\section*{Second-harmonic intensity at constant pump: comments in the margin}

\paragraph{The statement under comment.}
A plane wave of angular frequency $\omega$ and intensity $I_\omega$ runs along $z$ through a crystal of length $L$. It drives a wave at $2\omega$ whose intensity at the exit is
\begin{equation}
I_{2\omega}=\frac{2\omega^2 d^2L^2 I_\omega^2}{\varepsilon_0c^3n_1^2n_2}\,
\mathrm{sinc}^2\!\left(\frac{\Delta k\,L}{2}\right),\qquad \Delta k=k_2-2k_1 .
\label{eq:result}
\end{equation}
Here $\mathrm{sinc}\,x=\sin x/x$ with $\mathrm{sinc}\,0=1$, and $d$ is the effective nonlinear coefficient $d_{\mathrm{eff}}$. The refractive indices at $\omega$ and $2\omega$ are $n_1$ and $n_2$, and the wavenumbers are $k_1=n_1\omega/c$ and $k_2=2n_2\omega/c$.

\paragraph{The premises, in one place.}
\begin{itemize}
\item The waves are steady, plane and monochromatic. Each is linearly polarized along an eigenpolarization of the linear crystal, with its electric field perpendicular to $z$, so walk-off is zero.
\item The crystal is uniform, nonmagnetic and lossless, and holds no free charge or current.
\item The nonlinear polarization is quadratic in the field, with a real constant $d$.
\item No wave at $2\omega$ is present at $z=0$. The end faces do not reflect, and all intensities are those inside the crystal.
\item The pump amplitude is constant along $z$. The comment on depletion lifts this premise.
\end{itemize}

\paragraph{Where the factors of two are fixed.}
The real field at each frequency is written without a factor one half,
\begin{equation}
E(z,t)=E_j(z)e^{-i\omega_jt}+\mathrm{c.c.},\qquad E_j(z)=A_j(z)e^{ik_jz},
\label{eq:field}
\end{equation}
so a wave of amplitude $A_j$ has the peak field $2|A_j|$. The polarization is split in the same way into parts $P_j(z)e^{-i\omega_jt}+\mathrm{c.c.}$ The coefficient $d$ is defined by
\begin{equation}
P_{\mathrm{NL}}(t)=2\varepsilon_0 d\,E(t)^2 ,
\label{eq:pnl}
\end{equation}
where $E(t)$ is the real pump field and $P_{\mathrm{NL}}$ is the component along the polarization direction of the harmonic. Squaring the pump field gives
\begin{equation}
E(t)^2=2|E_1|^2+\left(E_1^2e^{-2i\omega t}+\mathrm{c.c.}\right).
\end{equation}
The first term is static and does not drive a wave at $2\omega$. The second gives the source
\begin{equation}
P_2=2\varepsilon_0 d\,E_1^2=2\varepsilon_0 d\,A_1^2e^{2ik_1z}.
\label{eq:p2}
\end{equation}
The source travels with wavenumber $2k_1$, while the free harmonic travels with $k_2$. Their difference is $\Delta k$.

\paragraph{From Maxwell's equations to the driven wave equation.}
Taking the curl of Faraday's law and inserting Amp\`ere's law without free current gives $\nabla\times\nabla\times\mathbf E=-\mu_0\,\partial^2\mathbf D/\partial t^2$. For a transverse field that depends on $z$ alone, the left side is $-\partial^2\mathbf E/\partial z^2$. At frequency $\omega_j$ the displacement along the eigenpolarization is $\varepsilon_0n_j^2E_j+P_j$, and two time derivatives give $-\omega_j^2$. With $\mu_0\varepsilon_0=1/c^2$ it follows that
\begin{equation}
\frac{d^2E_j}{dz^2}+k_j^2E_j=-\frac{\omega_j^2}{\varepsilon_0c^2}P_j .
\label{eq:wave}
\end{equation}

\paragraph{What the envelope step removes.}
Inserting $E_j=A_je^{ik_jz}$ produces $-k_j^2A_j$ from the two derivatives of the exponential, which cancels the term $k_j^2A_j$. What remains is still equivalent to (\ref{eq:wave}):
\begin{equation}
\frac{d^2A_j}{dz^2}+2ik_j\frac{dA_j}{dz}=-\frac{\omega_j^2}{\varepsilon_0c^2}P_je^{-ik_jz}.
\label{eq:full}
\end{equation}
The slowly varying envelope premise is $|d^2A_j/dz^2|\ll 2k_j|dA_j/dz|$. Dropping the second derivative, dividing by $2ik_j$ and using $k_j=n_j\omega_j/c$ gives
\begin{equation}
\frac{dA_j}{dz}=\frac{i\omega_j}{2n_j\varepsilon_0c}P_je^{-ik_jz}.
\label{eq:env}
\end{equation}
For the harmonic, $\omega_2=2\omega$, and the source (\ref{eq:p2}) turns this into
\begin{equation}
\frac{dA_2}{dz}=ig_2A_1^2e^{-i\Delta kz},\qquad g_2=\frac{2\omega d}{n_2c}.
\label{eq:a2}
\end{equation}

\paragraph{The integral, with its phase.}
Since $A_1$ is constant and $A_2(0)=0$, integration from $0$ to $L$ gives
\begin{equation}
A_2(L)=ig_2A_1^2\,\frac{1-e^{-i\Delta kL}}{i\Delta k}.
\end{equation}
Taking $e^{-i\Delta kL/2}$ out of the numerator leaves $2i\sin(\Delta kL/2)$, so that
\begin{equation}
A_2(L)=ig_2A_1^2L\,e^{-i\Delta kL/2}\,\mathrm{sinc}\!\left(\frac{\Delta kL}{2}\right).
\label{eq:amp}
\end{equation}
The limit $\Delta k\to0$ is $A_2=ig_2A_1^2L$: the amplitude grows linearly and the intensity quadratically with length.

\paragraph{From amplitude to intensity.}
Faraday's law gives the magnetic amplitude $H_j=(i\omega_j\mu_0)^{-1}dE_j/dz$, and the time average of the energy flux is $2\,\mathrm{Re}(E_jH_j^*)$. Since $k_j/(\omega_j\mu_0)=n_j\varepsilon_0c$, this becomes
\begin{equation}
I_j=2n_j\varepsilon_0c\;\mathrm{Re}\!\left[A_j\left(A_j-\frac{i}{k_j}\frac{dA_j}{dz}\right)^{\!*}\right]\simeq 2n_j\varepsilon_0c|A_j|^2 .
\label{eq:flux}
\end{equation}
The last form drops the derivative of the envelope beside $k_jA_j$. For the constant pump that derivative is zero, so $|A_1|^2=I_\omega/(2n_1\varepsilon_0c)$. Inserting this and (\ref{eq:amp}) yields
\begin{equation}
I_{2\omega}=2n_2\varepsilon_0c\left(\frac{2\omega dL}{n_2c}\right)^{\!2}
\left(\frac{I_\omega}{2n_1\varepsilon_0c}\right)^{\!2}\mathrm{sinc}^2\!\left(\frac{\Delta kL}{2}\right).
\end{equation}
The numerical factors combine to $2\cdot4/4=2$. One power of $n_2$, one of $\varepsilon_0$ and three of $c$ remain in the denominator together with $n_1^2$. This is (\ref{eq:result}).

\paragraph{What the dropped derivatives are worth.}
Two terms were dropped, one in (\ref{eq:full}) and one in (\ref{eq:flux}). Both can be restored for a constant pump. Among the solutions of (\ref{eq:full}) with $j=2$, take the one with $A_2(0)=0$ and no free backward wave, which means no part of $E_2$ proportional to $e^{-ik_2z}$. It has the form $A_2=a(e^{-i\Delta kz}-1)$. Substitution gives $a\,\Delta k(2k_2-\Delta k)=-2k_2g_2A_1^2$, hence
\begin{equation}
A_2(z)=-\frac{g_2A_1^2}{\Delta k\,(1-\delta)}\left(e^{-i\Delta kz}-1\right),\qquad
\delta=\frac{\Delta k}{2k_2}=\frac{n_2-n_1}{2n_2}.
\end{equation}
This is the envelope solution divided by $1-\delta$. In the first form of (\ref{eq:flux}), the derivative term multiplies $|A_2|^2$ by $1-\delta$. The two changes together multiply (\ref{eq:result}) by
\begin{equation}
\frac{1-\delta}{(1-\delta)^2}=\frac{1}{1-\delta}=\frac{2n_2}{n_1+n_2}.
\label{eq:corr}
\end{equation}
The envelope premise therefore amounts to $|n_2-n_1|\ll2n_2$, and the length $L$ does not enter the correction. At phase matching $n_1=n_2$ and the factor is 1: the linear growth has no second derivative to drop.

\paragraph{Where the coherence length comes from.}
For fixed $\Delta k\neq0$ the length enters (\ref{eq:result}) through
\begin{equation}
L^2\,\mathrm{sinc}^2\!\left(\frac{\Delta kL}{2}\right)=\frac{4}{\Delta k^2}\sin^2\!\left(\frac{\Delta kL}{2}\right).
\end{equation}
Let the coherence length $L_c$ be the length at which this first reaches its maximum. That requires $|\Delta k|L_c/2=\pi/2$. With the vacuum wavelength $\lambda=2\pi c/\omega$ of the pump, $\Delta k=2\omega(n_2-n_1)/c=4\pi(n_2-n_1)/\lambda$, and so
\begin{equation}
L_c=\frac{\pi}{|\Delta k|}=\frac{\lambda}{4|n_2-n_1|}.
\end{equation}
Between $L_c$ and $2L_c$ the sine falls back to zero. The newly radiated harmonic then opposes the harmonic already present, and energy returns to the pump.

\paragraph{Why sum-frequency mixing carries another factor.}
Let two constant pumps at $\omega_1$ and $\omega_2$, distinct in frequency or in polarization, drive a wave at $\omega_3=\omega_1+\omega_2$. In this comment the indices 1, 2 and 3 refer to these three waves. The square of a sum contains the cross term twice, so the convention (\ref{eq:pnl}) gives $P_3=4\varepsilon_0d\,E_1E_2$. For pumps of different polarization this relation defines $d$. Equation (\ref{eq:env}) becomes
\begin{equation}
\frac{dA_3}{dz}=\frac{2i\omega_3d}{n_3c}A_1A_2e^{-i\Delta kz},\qquad \Delta k=k_3-k_1-k_2 .
\end{equation}
The same integral and the same conversion to intensities give
\begin{equation}
I_3=\frac{2\omega_3^2d^2L^2I_1I_2}{\varepsilon_0c^3n_1n_2n_3}\,\mathrm{sinc}^2\!\left(\frac{\Delta kL}{2}\right).
\label{eq:sfg}
\end{equation}
A check joins the two results. Let two orthogonally polarized pumps of equal frequency $\omega$ and equal index each carry $I_\omega/2$. Then $\omega_3^2I_1I_2=4\omega^2\cdot I_\omega^2/4=\omega^2I_\omega^2$, and (\ref{eq:sfg}) takes the form of (\ref{eq:result}) with the value of $d$ for that pair.

\paragraph{How constant the pump can be.}
Return to second-harmonic generation at phase matching, $n_1=n_2=n$, and let the pump vary. The product of harmonic and pump drives a polarization at $\omega$. With full permutation symmetry of the nonlinear coefficient, taken here as a further premise for the lossless crystal, it is $P_1=4\varepsilon_0d\,E_2E_1^*$. With $g=2\omega d/(nc)$, equation (\ref{eq:env}) gives the pair
\begin{equation}
\frac{dA_1}{dz}=igA_2A_1^*,\qquad \frac{dA_2}{dz}=igA_1^2 .
\end{equation}
Choose the time origin so that $A_1(0)=A_0$ is real and positive, and take $d>0$. Setting $A_1=A_0u$ and $A_2=iA_0v$ with real $u$ and $v$ gives
\begin{equation}
\frac{du}{dz}=-gA_0uv,\qquad \frac{dv}{dz}=gA_0u^2 .
\end{equation}
Hence $u^2+v^2$ has zero derivative and keeps its initial value 1, which is conservation of energy flux. Then $dv/dz=gA_0(1-v^2)$ with $v(0)=0$, and the solution is $v=\tanh(gA_0z)$. The converted fraction at the exit is
\begin{equation}
\frac{I_{2\omega}(L)}{I_\omega(0)}=\tanh^2\!\sqrt{\eta},\qquad
\eta=(gA_0L)^2=\frac{2\omega^2d^2L^2I_\omega(0)}{\varepsilon_0c^3n^3}.
\label{eq:tanh}
\end{equation}
The quantity $\eta$ is the fraction that (\ref{eq:result}) predicts. Because $0\le\tanh x\le x$ for $x\ge0$, the derivative $1-\tanh^2x$ is at least $1-x^2$, and integration gives $\tanh x\ge x-x^3/3$. For $\eta\le1$, squaring shows that
\begin{equation}
1-\frac{2\eta}{3}\le\frac{\tanh^2\!\sqrt\eta}{\eta}\le1 .
\label{eq:bound}
\end{equation}
The constant-pump formula thus overstates the harmonic, by a fraction of its own value no larger than $2\eta/3$. The condition for its use at phase matching is $\eta\ll1$.

Replacing the constant pump by a depleted one changes the converted fraction from $\eta$ to $\tanh^2\!\sqrt\eta$; the figure shows both against $\eta$ at exact phase matching, with the lower bound from (\ref{eq:bound}). The curves merge at small $\eta$ and separate as $\eta$ grows. At $\eta=1$ the constant-pump formula predicts complete conversion, while the solution with depletion gives 58\,\%.

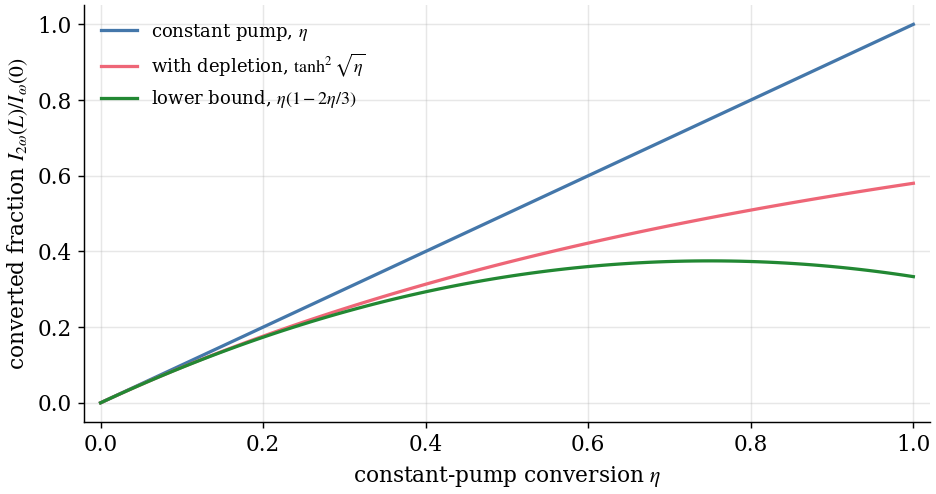

\paragraph{The numbers for a phase-matched crystal.}
Consider a model of a KH$_2$PO$_4$ crystal of length 1 cm, pumped at a vacuum wavelength of 1064 nm with 10 MW/cm$^2$ inside the crystal. The common index $n=$ 1.5 and the coefficient $d=$ 0.3 pm/V are assumed parameters, so the results are those of the model. The steps are as follows.
\begin{itemize}
\item The dimensionless coupling is $gA_0L=$ 0.0837.
\item Its square is the constant-pump conversion, $\eta=$ 0.701\,\%.
\item The harmonic intensity from (\ref{eq:result}) is 70.1 kW/cm$^2$.
\item With depletion, (\ref{eq:tanh}) gives a conversion of 0.697\,\%, which is lower by 0.47\,\% of the constant-pump value.
\end{itemize}
The constant-pump premise is therefore consistent with its own result here. Phase matching is the demanding condition: the harmonic at the exit vanishes when $|\Delta k|L/2=\pi$, that is, when $|n_2-n_1|=\lambda/(2L)$. For this length and wavelength the index difference is 53.2 millionths.